\section*{Total energy loss per pair at a floating wall}

\subsection*{1. Statement and conventions}

Electron temperature $T_e$ and all energies $\mathcal{E}$ are in volts; multiply by the elementary charge $e$ to obtain joules. $M$ is the ion mass, $m$ the electron mass. Voltage drops toward the wall are counted positive.

For each electron--ion pair created and lost, the discharge must supply
\begin{equation}
\mathcal{E}_T=\mathcal{E}_c+T_e\left[\frac52+\frac12\ln\frac{M}{2\pi m}\right].
\label{eq:general}
\end{equation}
Here $\mathcal{E}_c$ is the energy spent in electron collisions per pair created: ionisation, excitation and elastic losses. The ionisation energy is contained in $\mathcal{E}_c$. Its release when the ion is neutralised at the wall is therefore not counted again.

The bracket follows from a model with three potentials, one cold ion beam and one Maxwellian.

\subsection*{2. The three-site model}

\begin{center}
\begin{tabular}{lll}
Site & Meaning & Potential \\ \hline
0 & plasma, where pairs are created & $0$ \\
1 & sheath edge & $-\mathcal{E}_1$ \\
2 & wall & $-\mathcal{E}_1-V_s$
\end{tabular}
\end{center}

Premises:
\begin{itemize}
\item Steady state; singly charged positive ions; no negative ions.
\item Ions leave site 0 with zero kinetic energy and fall to the wall without collisions.
\item Electrons are Maxwellian at $T_e$. The density $n_s$ at site 1 is that of the complete Maxwellian. Electrons cross from site 1 to site 2 without collisions.
\item The wall absorbs every arriving particle and emits none.
\item The wall is floating: ion and electron fluxes to it are equal.
\end{itemize}

The setting is an Ar$^+$ plasma with $T_e=$ 3 V beside an alumina liner. The liner is taken to pass no dc current, which is the floating condition. Two unknowns remain: $\mathcal{E}_1$ and $V_s$.

\subsection*{3. Ion energy at the sheath edge}

Follow both species through a small further drop $\eta$ beyond site 1. Ion flux and energy conservation give $n_i$; the Boltzmann relation gives $n_e$:
\begin{equation}
n_i=n_s\left(1+\frac{\eta}{\mathcal{E}_1}\right)^{-1/2},\qquad
n_e=n_s\,e^{-\eta/T_e}.
\end{equation}
The edge is placed by the marginal Bohm condition, which is equality of the two slopes at $\eta=0$:
\begin{equation}
-\frac{1}{2\mathcal{E}_1}=-\frac{1}{T_e}
\quad\Longrightarrow\quad
\mathcal{E}_1=\frac{T_e}{2}.
\label{eq:bohm}
\end{equation}
The ion speed at site 1 and the ion flux are then
\begin{equation}
u_B=\sqrt{\frac{eT_e}{M}},\qquad \Gamma_i=n_su_B.
\end{equation}

\subsection*{4. Floating drop}

Let $w$ be the electron velocity toward the wall at site 1 in units of $\sqrt{eT_e/m}$, and let $s=V_s/T_e$. An electron reaches the wall if $w^2/2>s$. Hence
\begin{equation}
\Gamma_e=n_s\sqrt{\frac{eT_e}{m}}\int_{\sqrt{2s}}^{\infty}
\frac{w\,e^{-w^2/2}}{\sqrt{2\pi}}\,dw
=n_s\sqrt{\frac{eT_e}{2\pi m}}\;e^{-s}.
\label{eq:flux}
\end{equation}
Set $\Gamma_e=\Gamma_i$. The factors $n_s$ and $\sqrt{eT_e}$ cancel:
\begin{equation}
e^{-s}=\sqrt{\frac{2\pi m}{M}}
\quad\Longrightarrow\quad
V_s=\frac{T_e}{2}\ln\frac{M}{2\pi m}.
\label{eq:float}
\end{equation}

The complete Maxwellian includes electrons returning from the wall with normal energy above $V_s$. An absorbing wall removes these. Their share of $n_s$ is
\begin{equation}
\int_{\sqrt{2s}}^{\infty}\frac{e^{-w^2/2}}{\sqrt{2\pi}}\,dw
=\frac12\,\mathrm{erfc}\sqrt{s}.
\end{equation}
For the present case it is 0.11\,\% of $n_s$. The premise on $n_s$ keeps this share in the density.

\subsection*{5. Electron energy at the wall}

An electron arrives with normal energy $T_e(w^2/2-s)$. Average over the arriving flux, with $t=w^2/2-s$ and $dt=w\,dw$:
\begin{equation}
\frac{\int_{\sqrt{2s}}^{\infty}w\,(w^2/2-s)\,e^{-w^2/2}\,dw}
{\int_{\sqrt{2s}}^{\infty}w\,e^{-w^2/2}\,dw}
=\frac{\int_0^\infty t\,e^{-t}dt}{\int_0^\infty e^{-t}dt}=1.
\end{equation}
The barrier $s$ has dropped out: it lowers the number of arriving electrons and leaves their mean normal energy at $T_e$. The two velocity components along the wall are untouched by the field and carry $T_e/2$ each. The sum is
\begin{equation}
\mathcal{E}_e=T_e+\frac{T_e}{2}+\frac{T_e}{2}=2T_e.
\label{eq:electron}
\end{equation}

\subsection*{6. Closed-form result}

The ion reaches the wall with the energy of both drops:
\begin{equation}
\mathcal{E}_i=\frac{T_e}{2}+V_s.
\end{equation}
Add the electron part (\ref{eq:electron}) and the collisional part:
\begin{equation}
\mathcal{E}_T=\mathcal{E}_c+2T_e+\frac{T_e}{2}
+\frac{T_e}{2}\ln\frac{M}{2\pi m}.
\label{eq:model}
\end{equation}
This is equation (\ref{eq:general}), term by term.

The same sum results at every site. An electron that will reach the wall must still climb the drops ahead of it, so its mean energy is larger upstream by those drops. The ion energy is smaller upstream by the same amount.

\subsection*{7. Numbers}

Inputs: $T_e=$ 3 V, $M=$ 39.95 amu, and an assumed collisional loss $\mathcal{E}_c=$ 50 V. The totals containing $\mathcal{E}_c$ are results of this model.

The mass ratio is $M/m=$ 7.282 × 10⁴. Equation (\ref{eq:float}) gives $s=$ 4.68 and $V_s=$ 14.0 V. The energies per pair, excluding $\mathcal{E}_c$, are:

\begin{center}
\begin{tabular}{lllrrr}
Site & Ion & Electron & Ion (V) & Electron (V) & Sum (V) \\ \hline
0 & $0$ & $\frac52T_e+V_s$ & 0 & 21.5 & 21.5 \\
1 & $\frac12T_e$ & $2T_e+V_s$ & 1.50 & 20.0 & 21.5 \\
2 & $\frac12T_e+V_s$ & $2T_e$ & 15.5 & 6 & 21.5
\end{tabular}
\end{center}

The electron column refers to electrons that reach the wall. With the collisional part,
\begin{equation}
\mathcal{E}_T=\mathcal{E}_c+\mathcal{E}_e+\mathcal{E}_i ,
\end{equation}
which is 71.5 V per pair. The kinetic energy delivered to the liner is 30.1 \% of this total.

\subsection*{8. Power balance of the one-cell model}

Let every pair be lost at a wall obeying the premises above, with the same $n_s$ everywhere along it. Let $S$ be the power absorbed by the electrons per unit wall area. In steady state
\begin{equation}
S=e\,n_su_B\,\mathcal{E}_T
\quad\Longrightarrow\quad
n_s=\frac{S}{e\,u_B\,\mathcal{E}_T}.
\label{eq:power}
\end{equation}
For $S=$ 0.2 W/cm$^2$ and $u_B=$ 2690 m/s, the edge density is 6.48 × 10¹⁶ m$^{-3}$. The liner receives 0.0602 W/cm$^2$ as kinetic energy.

\subsection*{9. Comparison with the general statement}

\paragraph{Continuous potential.}
Replace the step between sites 1 and 2 by any potential that falls monotonically over the same drop $V_s$, constant in time and varying along the wall normal alone. Each electron conserves its total energy and its velocity along the wall. Monotonic fall means that no barrier higher than the wall lies on the way. The condition for arrival is again $w^2/2>s$, so (\ref{eq:flux}) and (\ref{eq:electron}) stand unchanged. The ion gains $V_s$ for any such profile. The sheath thickness therefore does not enter $\mathcal{E}_T$, and the three-site model and the continuous sheath give the same value.

\paragraph{Why the sum is independent of site.}
One charge $+e$ and one charge $-e$ cross the same drop in the same direction. The static field does zero net work on the pair. It transfers energy from electrons to ions. The terms $T_e/2$ and $V_s$ in the ion energy are thus paid by the electrons.

\paragraph{Ion friction in the presheath.}
Let an ion lose energy $q$ (in volts) to the gas between sites 0 and 1, and still enter the sheath at $u_B$. The presheath drop must then be $T_e/2+q$. The wall receives the same energy as before, while the gas receives $q$. The total loss becomes
\begin{equation}
\mathcal{E}_T'=\mathcal{E}_T+q .
\end{equation}
Equation (\ref{eq:general}) corresponds to $q=0$.

\paragraph{Ion friction in the sheath.}
Keep the entry speed $u_B$ and the collisionless Maxwellian electrons, and let the ions lose energy $q_s$ to the gas between sites 1 and 2, with all of them still reaching the wall. The fluxes in (\ref{eq:float}) are unchanged, and so is $V_s$. The ion delivers $T_e/2+V_s-q_s$ to the wall and $q_s$ to the gas. The total $\mathcal{E}_T$ is unchanged; its division between wall and gas is not.

\subsection*{10. Exercises}

\paragraph{1.} Replace the ion by one of four times the mass, at the same $T_e$ and $\mathcal{E}_c$. Find the change in $\mathcal{E}_T$.

\emph{Solution.} The mass enters through the logarithm:
\begin{equation}
\Delta\mathcal{E}_T=\frac{T_e}{2}\ln4=T_e\ln2 ,
\end{equation}
which is 2.08 V.

\paragraph{2.} Hold $\mathcal{E}_c$ at its assumed value. At which $T_e$ do the electrons and ions carry as much energy to the wall as collisions consume?

\emph{Solution.} Set the second term of (\ref{eq:general}) equal to $\mathcal{E}_c$:
\begin{equation}
T_e^*=\frac{\mathcal{E}_c}{\frac52+\frac12\ln\left(M/2\pi m\right)} .
\end{equation}
The result is 6.96 V.

\paragraph{3.} A conducting wall is held at a sheath drop $V=V_s+T_e$. Find the kinetic energy delivered to it per arriving ion, and the net work of the field.

\emph{Solution.} By (\ref{eq:flux}), the number of electrons arriving per ion is $r=e^{-(V-V_s)/T_e}=e^{-1}$. Each brings $2T_e$, so the wall receives
\begin{equation}
\mathcal{E}_w=\frac{T_e}{2}+V+2rT_e ,
\end{equation}
or 20.7 V per ion. The electrons leave site 0 with $r(\frac52T_e+V)$ per ion. The difference is the net field work,
\begin{equation}
\mathcal{E}_w-r\left(\frac52T_e+V\right)=(1-r)\left(\frac{T_e}{2}+V\right),
\end{equation}
or 11.7 V per ion. It vanishes at $r=1$, the floating condition.

The two curves cross at the floating drop $V_s=$ 14.0 V, where the wall receives exactly the energy with which the electrons leave site 0. Plotted per arriving ion are $\mathcal{E}_w$ and $r(\frac52T_e+V)$, now with the sheath drop $V$ varied and $T_e=$ 3 V and $M=$ 39.95 amu held fixed. To the right of the crossing the wall receives more than the electrons supply, and the vertical gap is the net work of the field.

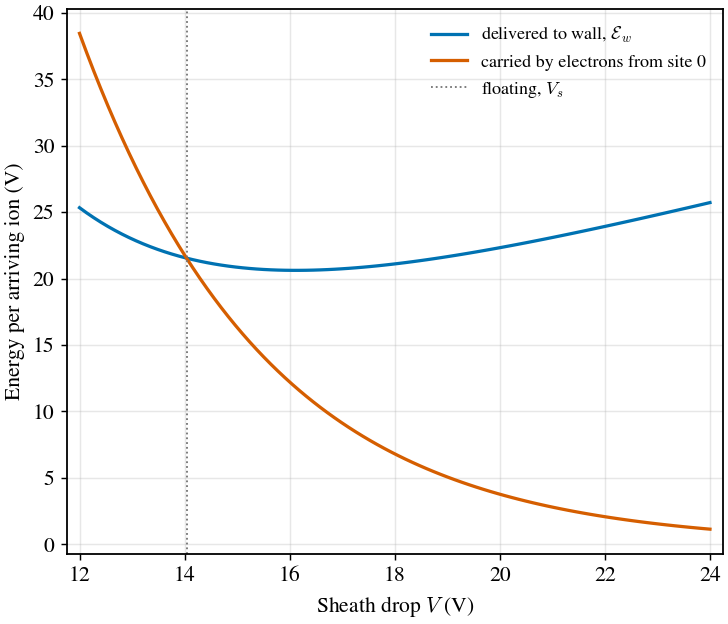

